\section{Inferring the burial fraction of floating iodine from a depth profile}
\label{app:iodine}

\subsection{Model and conventions}

A copper film grows in cycles, and an iodine-bearing promoter is dosed in each of them. Part of the iodine stays on the growth surface and rides upward with it; the rest is buried. The model rests on five premises.
\begin{enumerate}
\item Each cycle adds the same net amount $a$ of iodine, in atoms per area, to the surface inventory.
\item After this addition a fraction $f$ of the whole surface inventory is buried, with $0<f<1$ the same in every cycle.
\item No iodine desorbs apart from what the net amount $a$ already accounts for.
\item Buried iodine stays in the layer that buried it.
\item Each cycle adds the same thickness $g$ of film, from the first cycle on.
\end{enumerate}

Let $S_n$ be the surface inventory at the end of cycle $n$, let $S_0$ be the inventory before the first cycle, and let $b_n$ be the amount buried in cycle $n$. With $q=1-f$, the premises give
\begin{equation}
b_n=f\,(S_{n-1}+a),\qquad S_n=q\,(S_{n-1}+a).
\label{eq:rec}
\end{equation}
The second relation has the fixed point
\begin{equation}
S_*=\frac{q\,a}{f}.
\label{eq:fix}
\end{equation}
Subtracting the fixed-point relation $S_*=q(S_*+a)$ from the recursion gives $S_n-S_*=q\,(S_{n-1}-S_*)$, and hence
\begin{equation}
S_n=S_*+(S_0-S_*)\,q^n .
\label{eq:S}
\end{equation}
Inserted into the first relation of Eq.~(\ref{eq:rec}), with $f(S_*+a)=a$, this becomes
\begin{equation}
b_n=a+f\,(S_0-S_*)\,q^{n-1}.
\label{eq:bgen}
\end{equation}
For a clean start, $S_0=0$, the identity $fS_*=qa$ reduces it to
\begin{equation}
b_n=a\left[1-(1-f)^n\right].
\label{eq:b}
\end{equation}
The first cycle buries $fa$, and the buried amount rises towards $a$, where burial balances supply.

The top of layer $n$ lies at the height $z=ng$ above the substrate. Writing $q^n=e^{n\ln q}$ turns Eq.~(\ref{eq:b}) into
\begin{equation}
b_n=a\left(1-e^{-z/\lambda}\right),\qquad
\lambda=-\frac{g}{\ln(1-f)} .
\label{eq:lam}
\end{equation}
The length $\lambda$ is the height over which the deficit $a-b_n$ falls by a factor $e$. Since $-\ln(1-f)=f+f^2/2+\dots$ exceeds $f$, $\lambda$ is shorter than $g/f$.

The deficit has a second meaning. For a clean start its sum over all cycles is $a\sum_{n\ge1}q^n=aq/f=S_*$. The iodine missing from the lower part of the film is thus the iodine that floats on the surface in the steady state.

\subsection{The problem}

A film is grown in 120 cycles. Its iodine depth profile is divided into three slabs of equal thickness, which by premise 5 hold $m=40$ cycles each. The iodine on the outer surface is counted separately and belongs to no slab. Table~\ref{tab:data} lists the readings. They were made for this exercise and rounded as data are.

\begin{table}[h]
\caption{Constructed readings for the iodine content of the three slabs, numbered from the substrate, and for the film thickness. The second number is the standard deviation of an independent error.}
\label{tab:data}
\begin{tabular}{lll}
\hline
Quantity & Cycles & Reading \\
\hline
$Y_1$ & 1 to 40 & 0.259 $\pm$ 0.005 nm$^{-2}$ \\
$Y_2$ & 41 to 80 & 0.554 $\pm$ 0.005 nm$^{-2}$ \\
$Y_3$ & 81 to 120 & 0.690 $\pm$ 0.005 nm$^{-2}$ \\
$H$ & all & 6.1 $\pm$ 0.1 nm \\
\hline
\end{tabular}
\end{table}

The iodine scale has in addition a relative calibration uncertainty $u$ of 3\,\%, which multiplies all three slab contents by one common factor. The slab boundaries are set at one third and two thirds of the profile, so that an error in $H$ doesn't move iodine from one slab to another.

Sought are the supply $a$, the burial fraction $f$ and the decay length $\lambda$, with their standard errors. The data must also show whether a clean start is compatible with them. For this reason $S_0$ is at first left free.

\subsection{Inversion in closed form}

Iodine is conserved over each slab: what is supplied during its $m$ cycles is either buried in it or changes the surface inventory. Therefore
\begin{equation}
Y_k=ma+S_{(k-1)m}-S_{km},\qquad k=1,2,3.
\label{eq:cons}
\end{equation}
With the abbreviations $r=q^m$ and $D=S_*-S_0$, Eq.~(\ref{eq:S}) gives
\begin{equation}
Y_k=ma-D\,(1-r)\,r^{k-1}.
\label{eq:Y}
\end{equation}
The constant $ma$ drops out of the differences of neighbouring slabs,
\begin{equation}
\Delta_1=Y_2-Y_1=D(1-r)^2,\qquad
\Delta_2=Y_3-Y_2=D(1-r)^2\,r .
\label{eq:diff}
\end{equation}
Their ratio contains the burial fraction alone, and the other unknowns follow in turn:
\begin{equation}
r=\frac{\Delta_2}{\Delta_1},\qquad f=1-r^{1/m},
\label{eq:r}
\end{equation}
\begin{equation}
a=\frac1m\left(Y_1+\frac{\Delta_1}{1-r}\right),\qquad
D=\frac{\Delta_1}{(1-r)^2},\qquad
S_0=\frac{q\,a}{f}-D .
\label{eq:aS}
\end{equation}
Three readings thus fix three unknowns, provided that $\Delta_1\neq0$ and $0<r<1$.

The readings give $\Delta_1=0.295$ nm$^{-2}$ and $\Delta_2=0.136$ nm$^{-2}$, hence $r=0.461$. The burial fraction is $f=1.92$\,\%, and the supply is $a=0.02016$ nm$^{-2}$ per cycle. The steady inventory is $S_*=1.03$ nm$^{-2}$, and the initial one comes out as $S_0=0.0158$ nm$^{-2}$.

The growth per cycle is $g=H/(3m)=0.0508$ nm. Since $\ln q=(\ln r)/m$, the decay length can be written without the cycle count,
\begin{equation}
\lambda=-\frac{H}{3\ln r},
\label{eq:lamH}
\end{equation}
and equals 2.63 nm.

\subsection{How errors in the readings carry through}

Let the three slab contents have independent errors of equal standard deviation $\sigma$. All error formulas below are of first order in these errors. The derivatives with respect to $(Y_1,Y_2,Y_3)$ are collected in row vectors. From Eqs.~(\ref{eq:r}) and (\ref{eq:aS}),
\begin{equation}
\nabla r=\frac{(r,\,-1-r,\,1)}{\Delta_1},\qquad
\nabla(ma)=\frac{(r^2,\,-2r,\,1)}{(1-r)^2},
\label{eq:g1}
\end{equation}
\begin{equation}
\nabla D=\frac{(3r-1,\,-1-3r,\,2)}{(1-r)^3}.
\label{eq:g2}
\end{equation}
The components of $\nabla r$ and of $\nabla D$ add up to zero, because a constant added to all slabs changes neither quantity. Those of $\nabla(ma)$ add up to one, because such a constant is read as additional supply.

The relation $q=r^{1/m}$ gives $\nabla f=-(q/mr)\nabla r$. The sum of the squared components then yields
\begin{equation}
\sigma_f=\frac{q\,\sigma}{m\,r\,|\Delta_1|}\sqrt{2(1+r+r^2)},\qquad
\sigma_a=\frac{\sigma\sqrt{1+4r^2+r^4}}{m\,(1-r)^2}.
\label{eq:sig}
\end{equation}
For the initial inventory, the derivative of $q/(1-q)$ with respect to $q$ is $1/f^2$, so that
\begin{equation}
\nabla S_0=\frac{q}{fm}\nabla(ma)+\frac{a\,q}{f^2\,m\,r}\nabla r-\nabla D,
\qquad \sigma_{S_0}=\sigma\,|\nabla S_0| .
\label{eq:gS}
\end{equation}

The decay length depends on $f$ and on the thickness, whose errors are independent of each other. Differentiating the logarithm of Eq.~(\ref{eq:lam}) gives
\begin{equation}
\left(\frac{\sigma_\lambda}{\lambda}\right)^2=
\left(\frac{\sigma_H}{H}\right)^2+
\left(\frac{\sigma_f}{q\ln q}\right)^2 .
\label{eq:siglam}
\end{equation}

The calibration error acts differently. A common factor on all $Y_k$ cancels in $r$, and with it in $f$ and $\lambda$. It multiplies $a$, $S_*$ and $S_0$. The variance of $a$ therefore gains the term $(ua)^2$, while $f$ and $\lambda$ gain none.

With the readings of Table~\ref{tab:data}, $\sigma_f=0.16$\,\% in the units of $f$ itself, that is, percentage points. The slab errors contribute 0.00059 nm$^{-2}$ to the error of $a$, and calibration raises the total to 0.00085 nm$^{-2}$. The two terms in Eq.~(\ref{eq:siglam}) are a relative thickness error of 1.6\,\% and a relative error of 8.7\,\% from $f$. A better thickness reading would thus do less for $\lambda$ than better slab contents.

\subsection{Testing and using the clean start}

The slab errors give $\sigma_{S_0}=0.0237$ nm$^{-2}$. The inferred $S_0$ is smaller than this in magnitude, so the readings are compatible with $S_0=0$ within one standard error. The test doesn't prove a clean start; it shows that these data don't contradict it.

If $S_0=0$ is now adopted as a premise, the three readings overdetermine $a$ and $f$, and the surplus information can reduce their errors. Let the readings be adjusted by a vector $\delta$ such that $S_0$ vanishes to first order, $S_0+\nabla S_0\cdot\delta=0$. For equal standard deviations, least squares selects the shortest such vector. It is parallel to $\nabla S_0$:
\begin{equation}
\delta=-\frac{S_0}{|\nabla S_0|^2}\,\nabla S_0 .
\label{eq:delta}
\end{equation}
The burial fraction changes by $\nabla f\cdot\delta$, which gives the clean-start estimate
\begin{equation}
f_{\rm c}=f-\frac{\nabla f\cdot\nabla S_0}{|\nabla S_0|^2}\,S_0 .
\label{eq:fc}
\end{equation}
To first order, an error in the readings now reaches $f_{\rm c}$ through the part of $\nabla f$ perpendicular to $\nabla S_0$. With the correlation coefficient
\begin{equation}
\rho=\frac{\nabla f\cdot\nabla S_0}{|\nabla f|\,|\nabla S_0|}
\label{eq:rho}
\end{equation}
the standard error becomes
\begin{equation}
\sigma_{f,\rm c}=\sigma_f\sqrt{1-\rho^2}.
\label{eq:sfc}
\end{equation}
The same projection with $\nabla a$ in place of $\nabla f$ gives $a_{\rm c}$ and its error.

Here $\rho=-0.892$, and the premise of a clean start multiplies the standard error of $f$ by 0.45. Table~\ref{tab:res} compares the two sets of results.

\begin{table}[h]
\caption{Inferred parameters with standard errors. The errors of $a$ include calibration.}
\label{tab:res}
\begin{tabular}{lll}
\hline
Parameter & $S_0$ free & $S_0=0$ \\
\hline
$f$ (\%) & 1.92 $\pm$ 0.16 & 2.02 $\pm$ 0.074 \\
$a$ (nm$^{-2}$ per cycle) & 0.02016 $\pm$ 0.00085 & 0.01984 $\pm$ 0.00069 \\
$\lambda$ (nm) & 2.63 $\pm$ 0.23 & 2.50 $\pm$ 0.10 \\
\hline
\end{tabular}
\end{table}

The first-order step can be checked by a full fit. With $S_0=0$, Eq.~(\ref{eq:Y}) reads $Y_k=a\,h_k(f)$, where
\begin{equation}
h_k(f)=m-\frac{q}{f}\,(1-q^m)\,q^{(k-1)m}.
\label{eq:h}
\end{equation}
For each $f$ the sum of squares $\sum_k(Y_k-ah_k)^2$ is smallest at
\begin{equation}
a(f)=\frac{\sum_kY_kh_k(f)}{\sum_kh_k(f)^2},
\label{eq:als}
\end{equation}
which leaves a minimisation over $f$ alone. It gives $f=2.02$\,\% and $a=0.01985$ nm$^{-2}$. The difference between this $f$ and $f_{\rm c}$ is smaller than $\sigma_{f,\rm c}$.

\subsection{A prediction for the surface}

The iodine left on the outer surface wasn't used in the inference, so its amount is a prediction. For $N=3m$ cycles and free $S_0$, conservation requires
\begin{equation}
S_N=Na+S_0-(Y_1+Y_2+Y_3).
\label{eq:SN}
\end{equation}
Its gradient is $3\nabla(ma)+\nabla S_0-(1,1,1)$, in which the errors of $a$, $S_0$ and the slabs are combined with their correlations. The result is $S_N=0.932$ nm$^{-2}$, with a standard error of 0.090 nm$^{-2}$ from the slab readings. Calibration adds the relative error $u$ in quadrature if the separate surface count has an independent scale. If both counts share one scale, the common factor cancels in their comparison.

\subsection{Which slab length determines the burial fraction best}

Equation~(\ref{eq:sig}) also shows how the experiment should be laid out. Let $f$, $a$ and $S_0$ be fixed, and let $\sigma$ be the same for every slab length. The number of cycles per slab is $m=\ln r/\ln q$, and $\Delta_1=D(1-r)^2$. With $m$ treated as continuous, $\sigma_f$ for free $S_0$ is then proportional to
\begin{equation}
G(r)=\frac{\sqrt{1+r+r^2}}{r\,(-\ln r)\,(1-r)^2}.
\label{eq:G}
\end{equation}
Short slabs ($r\to1$) make the differences small, and long slabs ($r\to0$) leave no gradient between the second and the third. $G$ diverges in both limits. Setting $r\,d\ln G/dr=0$ gives
\begin{equation}
\frac{r(1+2r)}{2(1+r+r^2)}-\frac1{\ln r}+\frac{2r}{1-r}=1 .
\label{eq:opt}
\end{equation}
Each term on the left increases with $r$ between 0 and 1; for the first, the derivative has the sign of $1+4r+r^2$. The equation therefore has a single root, $r=0.157$, and it is the minimum of $G$.

For the $f$ inferred with free $S_0$, this root corresponds to 96 cycles per slab. At the same $\sigma$, a film of three such slabs would have a standard error of $f$ equal to 0.42 times the one found above. The optimum lies at a slab thickness of $-\lambda\ln r=1.85\,\lambda$, whatever the values of $a$, $f$ and $g$, under the stated premises.

The number of cycles per slab, $m$, is varied in the figure, which shows $\sigma_f$ for free $S_0$ with $f=1.92$\,\%, $a=0.02016$ nm$^{-2}$ per cycle, $S_0=0.0158$ nm$^{-2}$ and $\sigma=0.005$ nm$^{-2}$ held fixed. From the 40 cycles of the exercise the error falls steeply to a broad minimum at 96 cycles, and it rises more slowly on the side of longer slabs.

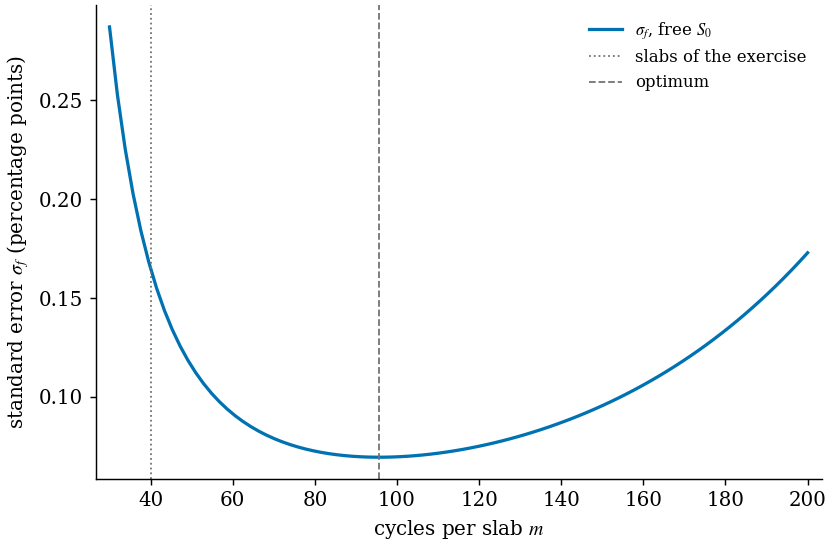

